# Quenched-in resistivity of a B2 alloy below its ordering temperature

## 1. The model

Fe and Al atoms occupy a rigid body-centred cubic lattice with cube edge $a$, volume $\Omega=a^3/2$ per site and no vacancies. This is a model of FeAl near its B2 to A2 transition: every material parameter below is assumed, and every result belongs to the model.

The cube corners form sublattice $\alpha$ and the cube centres form sublattice $\beta$. Set $\sigma_i=+1$ for Fe and $\sigma_i=-1$ for Al, and write the averages $m_i=\langle\sigma_i\rangle$ on the two sublattices as

$$m_\alpha=\delta+S,\qquad m_\beta=\delta-S .$$

The iron fraction is $(1+\delta)/2$, with $0\le\delta<1$. The order parameter lies in $0\le S\le1-\delta$; the A2 state has $S=0$ and the B2 state has $S>0$.

The results hold under five premises.

1. Each nearest-neighbour bond has energy $V\sigma_i\sigma_j/2$ with $V>0$, so an unlike pair lies $V$ below a like pair.
2. Sites are occupied independently (the Bragg–Williams approximation), and the sample is a single domain.
3. The alloy equilibrates at temperature $T$ and is quenched without any atom moving. Its resistivity is then measured at one fixed temperature, so $T$ means the **annealing** temperature throughout.
4. The carriers are degenerate free electrons of mass $m_e$ and charge $-e$. Their Fermi wave number $k_F<\pi/a$ is independent of $S$ and $\delta$. Their density is $n=k_F^3/3\pi^2$ and their Fermi energy is $E_F=\hbar^2k_F^2/2m_e$.
5. The atom at $\mathbf R_i$ acts as a contact potential with volume integral $\sigma_i\Omega\Delta/2$, where $\Delta$ is an energy. Scattering is treated to lowest order in $\Delta$, with Boltzmann transport and a mean free path much longer than $1/k_F$.

## 2. Dimensional analysis

> **Predict.** On which dimensionless groups can the disorder resistivity depend? Can it contain a term linear in $S$?

The quantities $\hbar$, $e$, $m_e$ and $k_F$ have independent dimensions and form one resistivity, $\hbar/e^2k_F$. The energies $V$ and $k_BT$ reach the electrons through the frozen arrangement of atoms, whose statistical weights depend on their ratio. Define $T_c$ by $V=k_BT_c/4$ and set $\theta=T/T_c$; Section 4 shows that $T_c$ is the ordering temperature of the equiatomic alloy. Then

$$\rho=\frac{\hbar}{e^2k_F}\,\Phi\!\left(k_Fa,\ \frac{\Delta}{E_F},\ \theta,\ \delta\right)$$

with a dimensionless function $\Phi$. Replacing $S$ by $-S$ swaps the sublattices, which amounts to translating the crystal. The resistivity is therefore even in $S$, and its power series has no linear term.

## 3. How order removes scattering

> **Predict.** A perfectly ordered crystal still contains two kinds of atom. Does it scatter electrons at the Fermi surface?

The probability of scattering with wave-vector transfer $\mathbf q$ is proportional to

$$\Big\langle\Big|\sum_i\sigma_ie^{-i\mathbf q\cdot\mathbf R_i}\Big|^2\Big\rangle=\Big|\sum_i m_ie^{-i\mathbf q\cdot\mathbf R_i}\Big|^2+\sum_i(1-m_i^2),$$

because different sites are independent and $\sigma_i^2=1$. The first term on the right comes from a pattern with simple cubic period $a$. It contributes at reciprocal lattice vectors, and the shortest nonzero one has length $2\pi/a$. Elastic scattering transfers at most $2k_F<2\pi/a$, so this term causes no resistance.

The second term vanishes for perfect order. Its average per site is

$$r=1-\tfrac12(m_\alpha^2+m_\beta^2)=1-\delta^2-S^2. \tag{1}$$

It does not depend on $\mathbf q$, so the scattering is isotropic and the transport time equals the scattering time $\tau$. With $1/\Omega$ sites per volume and the density of states per spin and volume $g=m_ek_F/2\pi^2\hbar^2$, Fermi's golden rule gives

$$\frac1\tau=\frac{2\pi}{\hbar}\,g\,\frac{\Omega\Delta^2}{4}\,r .$$

The Drude formula $\rho=m_e/ne^2\tau$ then yields

$$\rho=\rho_{\rm dis}\,r,\qquad \rho_{\rm dis}=\frac{\hbar}{e^2k_F}\,\frac{3\pi}{32}\,(k_Fa)^3\left(\frac{\Delta}{E_F}\right)^2 . \tag{2}$$

Here $\rho_{\rm dis}$ is the resistivity of the disordered equiatomic alloy. With $v_F=\hbar k_F/m_e$, the mean free path $\ell=v_F\tau$ of that alloy obeys

$$k_F\ell=\frac{32\pi}{(k_Fa)^3(\Delta/E_F)^2}.$$

The function $\Phi$ has factorised: the electronic groups set the scale $\rho_{\rm dis}$, while $\theta$ and $\delta$ set the ratio $r$.

## 4. The equilibrium order

Each site has eight neighbours, so there are four bonds per site and the energy per site is $2Vm_\alpha m_\beta$. Adding the entropy of independent sites gives the free energy per site $f$:

$$\frac{f}{k_BT_c}=\frac{\delta^2-S^2}{2}+\frac\theta2\big[\varphi(\delta+S)+\varphi(\delta-S)\big],$$

$$\varphi(m)=\frac{1+m}{2}\ln\frac{1+m}{2}+\frac{1-m}{2}\ln\frac{1-m}{2}.$$

Since $\varphi'(m)=\operatorname{artanh}m$, a stationary point with $S\neq0$ satisfies

$$\frac1\theta=\frac{\operatorname{artanh}(\delta+S)-\operatorname{artanh}(\delta-S)}{2S}=\sum_{j=1,3,5,\dots}\frac{S^{j-1}}{2j}\left[\frac1{(1-\delta)^j}+\frac1{(1+\delta)^j}\right]. \tag{3}$$

All coefficients are positive, so the sum rises monotonically from $1/(1-\delta^2)$ at $S=0$ to infinity at $S=1-\delta$. One nonzero root therefore exists when

$$\theta<\theta_c=1-\delta^2,$$

and it grows continuously from zero on cooling. At this root $\partial f/\partial S$ changes from negative to positive, so it is the minimum. For $\theta\ge\theta_c$ the minimum is at $S=0$.

For the equiatomic alloy, $\theta_c=1$ and equations (1) and (3) become

$$S=\tanh\frac S\theta,\qquad r=1-S^2 . \tag{4}$$

## 5. Just below the transition

Take $\delta=0$ and let $t=1-T/T_c$ be small and positive.

> **Predict.** Does the resistivity leave its disordered value with a jump, as $\sqrt t$, or linearly in $t$?

Equation (3) reads $1/\theta=1+S^2/3+S^4/5+\dots$, and taking the reciprocal gives

$$t=\frac{S^2}{3}+\frac{4S^4}{45}+O(S^6).$$

To first order $S^2=3t$. Putting this into the quartic term gives $S^2=3t-\tfrac{12}{5}t^2+O(t^3)$, so

$$\boxed{\frac{\rho}{\rho_{\rm dis}}=1-3\left(1-\frac{T}{T_c}\right)+\frac{12}{5}\left(1-\frac{T}{T_c}\right)^2+O(t^3)} \tag{5}$$

The order parameter rises as $\sqrt{3t}$, but the resistivity responds to its square and falls linearly. The curve has a kink: $d\rho/dT$ is zero above $T_c$ and $3\rho_{\rm dis}/T_c$ just below it.

The true drop is smaller than $3t$ by the fraction $4t/5$, to leading order. This estimate puts a shortfall of one tenth at $t=1/8$; solving equation (4) puts it at $t$ = 0.1255.

## 6. Far below the transition

> **Predict.** The linear law would reach zero at $\theta=2/3$. What replaces it at low temperature, and which energy controls the result?

Write $p=e^{-2S/\theta}$. Equation (4) then gives

$$S=\frac{1-p}{1+p},\qquad r=\frac{4p}{(1+p)^2}.$$

As $\theta\to0$, $S$ tends to 1 and $p$ approaches $w=e^{-2/\theta}$. One iteration gives $S\simeq1-2w$ and hence $p\simeq w(1+4w/\theta)$. Inserting this in $r=4p(1-2p+\dots)$ yields

$$r=4w\left[1+\left(\frac4\theta-2\right)w+O\!\left(\frac{w^2}{\theta^2}\right)\right]. \tag{6}$$

The leading term is an Arrhenius law with activation energy $2k_BT_c$, which is eight times $V$. This is the cost per antisite atom, meaning an atom on the wrong sublattice, since each one turns eight unlike bonds into like bonds.

The leading forms $1-3t$ and $4w$ cross at $\theta$ = 0.764, which marks the crossover between the two regimes. Both give $r$ = 0.292 there, below the full value 0.424. Half of the disorder resistivity is gone when $S^2=1/2$, that is, at

$$\theta_{1/2}=\frac{1}{\sqrt2\,\operatorname{artanh}(1/\sqrt2)},$$

which equals 0.802.

## 7. Numbers for the FeAl model

Assume $T_c$ = 1500 K, $a$ = 0.3 nm, $k_F$ = 8 nm⁻¹ and $\Delta$ = 1 eV. Then $V$ = 32.3 meV and $E_F$ = 2.44 eV. The values $k_Fa$ = 2.40 and $k_F\ell$ = 43.2 satisfy the conditions on $k_F$ and the mean free path in premises 4 and 5.

Equation (2) gives $\rho_{\rm dis}$ = 352 Ω nm, where 10 Ω nm = 1 μΩ cm, and the mean free path is $\ell$ = 5.40 nm. The slope just below $T_c$ is 0.703 Ω nm per kelvin. The half-way point lies at 1203 K, the crossover at 1146 K, and the low-temperature activation energy is 0.259 eV.

| $\theta$ | $T$ (K) | $r$ from (4) | $1-3t$ | $r$ from (5) | $4w$ | $r$ from (6) | $\rho$ from (4) (Ω nm) |
|---|---|---|---|---|---|---|---|
| 0.99 | 1485 | 0.9702 | 0.9700 | 0.9702 | 0.5305 | 0.6741 | 341 |
| 0.9 | 1350 | 0.7239 | 0.7000 | 0.7240 | 0.4335 | 0.5483 | 255 |
| 0.8 | 1200 | 0.4953 | 0.4000 | 0.4960 | 0.3283 | 0.4092 | 174 |
| 0.6 | 900 | 0.1767 | -0.2000 | 0.1840 | 0.1427 | 0.1665 | 62.2 |
| 0.4 | 600 | 0.0285 | -0.8000 | 0.0640 | 0.0270 | 0.0284 | 10.0 |

Equation (5) agrees with the full solution to within one percent in the first three rows, and equation (6) does so in the last row.

A kink at $\theta=1$ marks the onset of order in the plot of $r$ against annealing temperature for $\delta=0$. Below it, the full solution of equation (4) first follows the linear law $1-3t$, drawn clipped to the range from 0 to 1, and then approaches the Arrhenius law $4w$ at low temperature. Both leading forms lie below the full curve in between, and they cross each other at $\theta$ = 0.764.

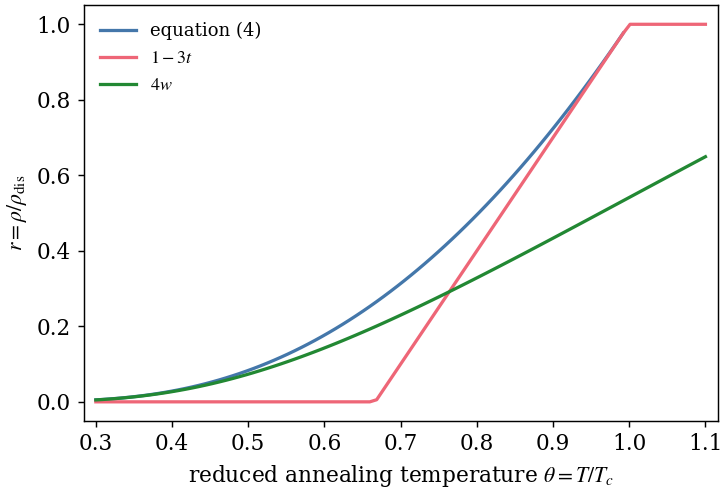

## 8. The composition offset

> **Predict.** A small excess of iron is added. Does it change the resistivity at first or at second order in $\delta$? Answer separately for the two ends of the ordered range.

**Near the transition.** Generalise $t$ to $1-\theta/\theta_c$. The first two terms of equation (3) give

$$\frac{\theta_c}{\theta}=1+\frac{1+3\delta^2}{3(1-\delta^2)^2}\,S^2+O(S^4).$$

The left side is $1+t+O(t^2)$. Solving for $S^2$ and using equation (1),

$$\frac{r}{1-\delta^2}=1-Kt+O(t^2),\qquad K=\frac{3(1-\delta^2)}{1+3\delta^2}.$$

The drop stays linear. For small offsets $K=3-12\delta^2+O(\delta^4)$, a second-order change. In the opposite limit of small $\eta=1-\delta$, the coefficient vanishes as $K=\tfrac32\eta\,[1+\eta+O(\eta^2)]$. The crossover, where $K$ has half its equiatomic value, lies at $\delta=1/\sqrt5$.

**At low temperature.** As $\theta\to0$, the order parameter saturates at $1-\delta$, and equation (1) leaves a floor

$$r_0=2\delta(1-\delta),$$

which is of first order in $\delta$.

To find where the floor takes over, let $x=(1-\delta-S)/2$ be the Al fraction on $\alpha$ and $y=(1+\delta-S)/2$ the Fe fraction on $\beta$. Then $y-x=\delta$ and $S=1-x-y$, and equations (1) and (3) become

$$r=2x(1-x)+2y(1-y),\qquad \frac{xy}{(1-x)(1-y)}=w^2e^{4(x+y)/\theta}.$$

For dilute antisites, $x+y\ll\theta$, these reduce to $r\simeq2(x+y)$ and $xy\simeq w^2$. The identity $(x+y)^2=\delta^2+4xy$ then gives

$$r\simeq2\sqrt{\delta^2+4w^2}. \tag{7}$$

For $\delta\ll2w$ this expression expands as $4w(1+\delta^2/8w^2)$, and thermal antisites dominate. For $\delta\gg2w$ it expands as $2\delta(1+2w^2/\delta^2)$, and the excess iron dominates. The crossover $2w=\delta$ lies at

$$\theta_\delta=\frac{2}{\ln(2/\delta)}.$$

Take $\delta$ = 0.01, or 50.5 atomic percent iron. The model's transition moves down by 0.15 K and $K$ becomes 2.9988, while the floor is 6.96 Ω nm. The crossover lies at 566 K. There equation (7) gives $r$ = 0.0283, against 0.0290 from the full equations.

## 9. The width of a line

Return to $\delta=0$ and form a line of width $W$. Assume that phonons add a relaxation rate $v_F/\ell_{\rm ph}$ and the boundaries a rate $v_F/W$, both independent of $S$. Assume also that the rates add (Matthiessen's rule). The Drude formula gives

$$\rho_{\rm line}=\rho_{\rm dis}(r+b),\qquad b=\frac{\ell}{\ell_{\rm ph}}+\frac{\ell}{W}.$$

> **Predict.** Does narrowing the line change the absolute drop below $T_c$, the fractional drop, or both?

The absolute drop $\rho_{\rm dis}(1-r)$ does not contain $W$. The fractional drop does:

$$\frac{\rho_{\rm line}(T_c)-\rho_{\rm line}(T)}{\rho_{\rm line}(T_c)}=\frac{1-r}{1+b}=Gt+O(t^2),\qquad G=\frac{3}{1+b}.$$

A weak background gives $G\simeq3(1-b)$ and a strong one gives $G\simeq(3/b)(1-1/b)$, with the crossover at $b=1$. Separating out the width,

$$G=G_\infty\frac{W}{W+W_\times},\qquad G_\infty=\frac{3}{1+\ell/\ell_{\rm ph}},\qquad \frac1{W_\times}=\frac1\ell+\frac1{\ell_{\rm ph}}.$$

Wide lines have $G\simeq G_\infty(1-W_\times/W)$, and narrow lines have $G\simeq G_\infty(W/W_\times)(1-W/W_\times)$. The crossover width $W_\times$ is the total bulk mean free path of the disordered alloy.

> **Predict.** How far below $T_c$ must the anneal lie for disorder scattering to fall to the level of the background?

For $b<1$, set $r=b$ in equation (4):

$$\theta_b=\frac{\sqrt{1-b}}{\operatorname{artanh}\sqrt{1-b}}.$$

By equation (5), $\theta_b\simeq1-(1-b)/3$ as $b\to1$. By equation (6), $\theta_b\simeq2/\ln(4/b)$ as $b\to0$. For $b>1$ the background exceeds the disorder term at every annealing temperature, because $r\le1$.

With an assumed $\ell_{\rm ph}$ = 30 nm, the model has $G_\infty$ = 2.54 and $W_\times$ = 4.58 nm. A line of width 20 nm has $b$ = 0.450 and $G$ = 2.07. Its resistivity is 510 Ω nm after a quench from above $T_c$. It falls to 317 Ω nm after equilibration at $\theta_bT_c$ = 1166 K. Complete ordering halves that value, leaving the background of 158 Ω nm.